# RAS dimension: a wrong count and its repair

**The first attempt below is wrong.** It imposes the hole and particle limits on each spin separately.

## Setting

Use orthonormal spatial orbitals common to both spins, no point-group restriction, and $\hbar=1$. A restricted active space (RAS) divides the orbitals into RAS1, RAS2 and RAS3, of sizes $n_1,n_2,n_3$. It admits at most $h_{\max}$ holes in RAS1 and $p_{\max}$ particles (electrons) in RAS3.

A determinant pairs an $\alpha$ string of $N_\alpha$ occupied orbitals with a $\beta$ string of $N_\beta$. A string of spin $\sigma$ has $h_\sigma$ holes and $p_\sigma$ particles. Write $h=h_\alpha+h_\beta$, $p=p_\alpha+p_\beta$, $N=N_\alpha+N_\beta$ and $M=(N_\alpha-N_\beta)/2$. Binomials $\binom nk$ vanish outside $0\le k\le n$.

Example: H₂O with $N$ = 10, $M=0$, and O 1s alone in RAS1. Assume a model partition with $n_2$ = 6, $n_3$ = 6, $h_{\max}$ = 1 and $p_{\max}$ = 1. The O 1s core-hole sector is $h=1$.

## The wrong attempt

**Step 1.** Choose the holes, choose the particles, and put the remaining electrons in RAS2. A string class contains

$$w_\sigma(h_\sigma,p_\sigma)=\binom{n_1}{h_\sigma}\binom{n_3}{p_\sigma}\binom{n_2}{N_\sigma-n_1+h_\sigma-p_\sigma}$$

strings. At $M=0$ both spins share one $w$.

**Step 2.** Admit a determinant if each of its strings obeys $h_\sigma\le h_{\max}$ and $p_\sigma\le p_{\max}$.

**Step 3.** The count then factorises:

$$D_{\rm wrong}=\prod_{\sigma=\alpha,\beta}\;\sum_{h_\sigma\le h_{\max}}\;\sum_{p_\sigma\le p_{\max}}w_\sigma(h_\sigma,p_\sigma).$$

For water, $w(0,0)$, $w(1,0)$, $w(0,1)$ and $w(1,1)$ are 15, 6, 120 and 90. Their sum squared gives 53361 determinants (**wrong**).

## The symptom

In a space closed under $\hat S^2$, its matrix has eigenvalues $S(S+1)$, that is $0,2,6,\dots$ for even $N$.

Take a configuration with three closed RAS2 shells and four open shells, in this order: the core orbital, one RAS2 orbital, two RAS3 orbitals. It has six determinants with $M=0$. Step 2 drops $\alpha\alpha\beta\beta$ and $\beta\beta\alpha\alpha$, and keeps $\alpha\beta\alpha\beta$, $\alpha\beta\beta\alpha$, $\beta\alpha\alpha\beta$, $\beta\alpha\beta\alpha$.

Let $P_{ij}$ exchange two spins. Since $\mathbf s_i\cdot\mathbf s_j=P_{ij}/2-1/4$, four spins have $\hat S^2=\sum_{i<j}P_{ij}$. In the kept determinants,

$$\mathbf S^2=\begin{pmatrix}2&1&1&0\\1&2&0&1\\1&0&2&1\\0&1&1&2\end{pmatrix},$$

with eigenvalues $0,2,2,4$. **No integer spin gives 4.**

The offending eigenvector $(1,1,1,1)/2$ is a product of two $M=0$ triplets. Its Clebsch–Gordan weights are $1/3$ singlet and $2/3$ quintet, so $\langle\hat S^2\rangle=\tfrac23\cdot6=4$.

## The faulty line

Step 2. Write $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$ with $\hat S_+=\sum_t a^\dagger_{t\alpha}a_{t\beta}$. A spin flip in RAS3, reversed by one elsewhere, links $(p_\alpha,p_\beta)=(1,1)$ to $(2,0)$ and $(0,2)$. Step 2 keeps the first class and discards its partners.

## The mended derivation

$\hat S_\pm$ conserve every spatial occupation, hence the totals $h$ and $p$. Limits on these totals therefore keep whole spin multiplets. Distinct pairs of string classes are disjoint, so their counts add:

$$\boxed{D=\sum_{h_\alpha+h_\beta\le h_{\max}}\;\sum_{p_\alpha+p_\beta\le p_{\max}}w_\alpha(h_\alpha,p_\alpha)\,w_\beta(h_\beta,p_\beta)}$$

Each multiplet with $S\ge|M|$ contributes one state at $M$. The number of spin-$S$ multiplets is thus $D(M=S)-D(M=S+1)$, also within each $h$ sector.

**Limits.**

- $h_{\max}=p_{\max}=0$ gives the complete active space (CAS), with $D=\binom{n_2}{N_\alpha-n_1}\binom{n_2}{N_\beta-n_1}$.
- $n_2=0$, $N_\alpha=N_\beta=n_1$ and $h_{\max}=p_{\max}=2$ give singles and doubles CI (CISD), with $D=1+2n_1n_3+2\binom{n_1}{2}\binom{n_3}{2}+n_1^2n_3^2$.
- $n_1=0$ and $p_{\max}=2$ give second-order CI: at most two electrons outside the active orbitals.

**Orbital rotations.** Real rotations are generated by $E_{tu}-E_{ut}$, where $E_{tu}=\sum_\sigma a^\dagger_{t\sigma}a_{u\sigma}$. Within one subspace the generator conserves $h$ and $p$, so the CI space and its energies are invariant. Between subspaces it changes $h$, $p$ or both. The space is then not invariant if an admitted determinant is carried past a limit.

**Generalised active space (GAS).** Let subspace $k$ have $n_k$ orbitals, holding $a_k$ $\alpha$ electrons and $b_k$ $\beta$ electrons. The same counting gives

$$D_{\rm GAS}=\sum_{\{a_k,b_k\}}\prod_k\binom{n_k}{a_k}\binom{n_k}{b_k},$$

subject to $\sum_k a_k=N_\alpha$, $\sum_k b_k=N_\beta$ and cumulative bounds $L_k\le\sum_{j\le k}(a_j+b_j)\le U_k$. These bounds involve spin sums, so multiplets stay complete. RAS is the three-subspace case with $L_1=2n_1-h_{\max}$, $L_2=N-p_{\max}$ and no further restriction.

## Size of the error for the water model

| Core holes $h$ | Mended count | Wrong count |
|---|---|---|
| 0 | 3825 | 18225 |
| 1 | 4320 | 25920 |
| 2 | 0 | 9216 |
| Total | 8145 | 53361 |

The wrong space is 6.55 times as large as the mended one. With $n_1=1$, the condition $h_\sigma\le1$ excludes nothing, so double core holes enter.

The core-hole sector is too large by a factor of 6. Its surplus consists of $2w(0,1)w(1,1)$ = 21600 determinants with $p=2$. These lack $2[w(0,0)w(1,2)+w(1,0)w(0,2)]$ = 11700 spin partners.

The RAS3 size $n_3$ is varied in the plot, which shows the wrong and mended counts, in total and for the core-hole sector, at fixed $N$ = 10, $M=0$, $n_1$ = 1, $n_2$ = 6, $h_{\max}$ = 1 and $p_{\max}$ = 1; only integer $n_3$ is meaningful. The mended counts grow linearly with $n_3$, whereas the wrong ones grow quadratically, because Step 2 lets each spin place its own electron in RAS3. The error factor, 6.55 for the total at $n_3$ = 6, therefore keeps rising as RAS3 is enlarged.

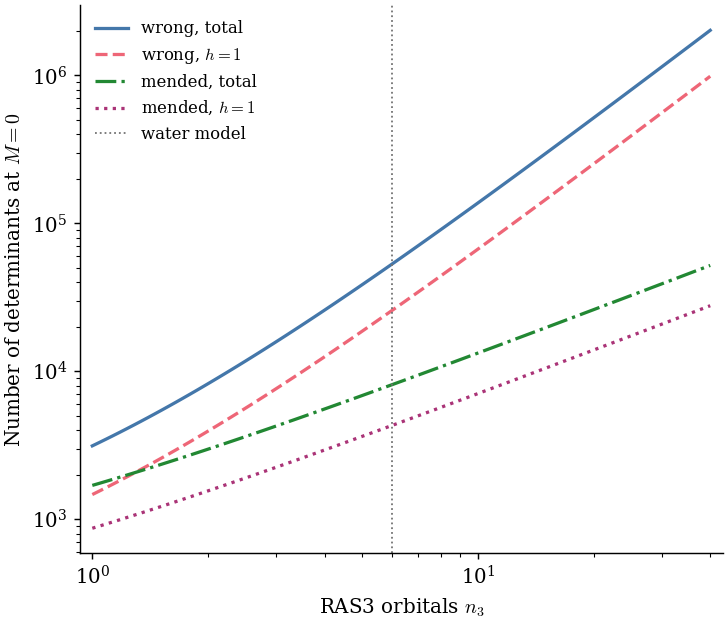

For an energy scale, model the four-open-shell configuration alone, with one assumed exchange integral $K$ = 0.2 eV for all pairs. Then $\hat H=E_0-K\sum_{i<j}P_{ij}=E_0-K\hat S^2$, with $E_0$ constant. The mixed state lies at $E_0-4K$, which is 0.80 eV below the singlets and 0.40 eV above the quintet of the complete configuration.

The mended space excludes that configuration entirely. Its core-hole sector has 4320 determinants at $M=0$ and 2990 at $M=1$, hence 1330 singlets.